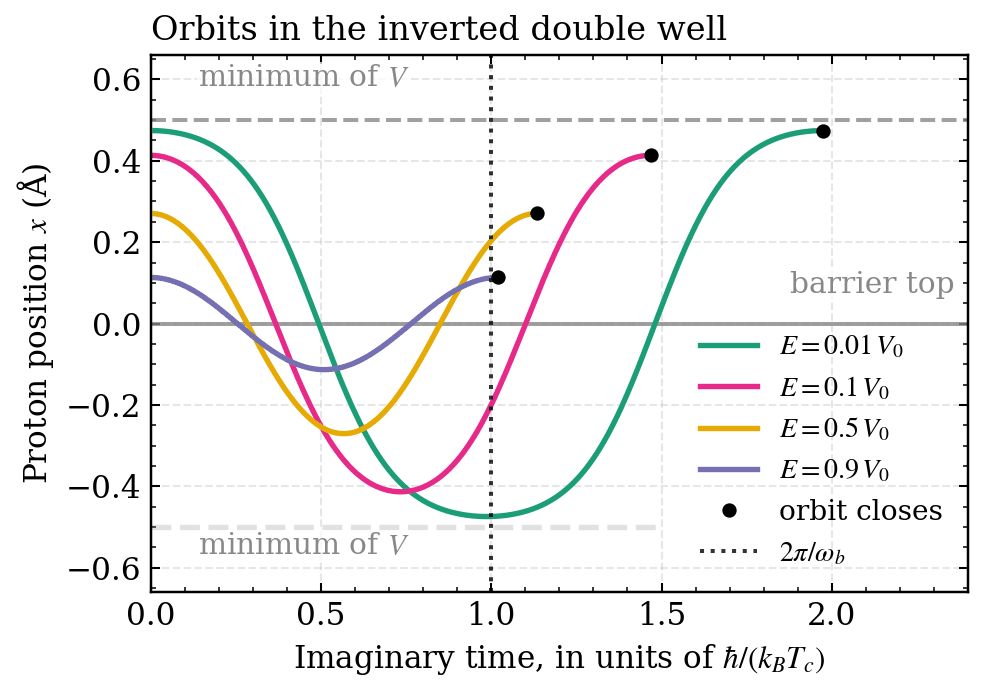

**Exercise.** A proton crosses a model double well $V$ with barrier height $V_0$. The curves are classical orbits in the upside-down potential $-V$, each labelled by the energy $E$ at which the proton tunnels. Treat the reactant's thermal energies as continuous. Below the barrier top, the flux at energy $E$ then varies as

$$e^{-E/(k_BT)-S(E)},$$

where $S$ is the tunnelling exponent. An orbit's closing time $\tau$ gives its slope: $-dS/dE=\tau/\hbar$. $T_c$ is the temperature unit of the time axis.

1. Estimate the energy at which the flux peaks when $T=0.8\,T_c$.
2. Where does this exponent send the peak when $T=1.2\,T_c$?

**Solution.**

1\. Lower the energy by a small $\delta$. The Boltzmann factor gains $\delta/(k_BT)$ in the exponent; the transmission loses $\tau\delta/\hbar$. They balance when the orbit closes at $\tau=\hbar/(k_BT)$, which is $1/0.8=1.25$ on the time axis.

Draw a vertical line there. The yellow dot lies to its left, so going deeper pays; the magenta dot lies to its right, so going deeper costs. The peak is between these energies.

To interpolate, compare the magenta and teal dots: a tenfold drop in energy delays closure by about 0.5. The teal curve shows where the time goes, in the flat stretches near the minima of $V$, which are hilltops of $-V$. From yellow (1.13) to magenta (1.47), the delay is 0.34 over 0.70 decades, again about 0.49 per decade. Logarithmic interpolation is therefore reasonable:

$$E\approx0.5\,V_0\times10^{-(1.25-1.13)/0.49}\approx0.28\,V_0.$$

A quantum calculation for a particle 100 times heavier, close to the high-barrier limit, puts the peak at $0.277\,V_0$.

2\. The line moves to $1/1.2\approx0.83$, left of every dot. As $E$ rises towards $V_0$, the dots approach the dotted line but never pass it. Going deeper always costs more than it gains, so the exponent sends the peak to the barrier top. Tunnelling just below the top still contributes.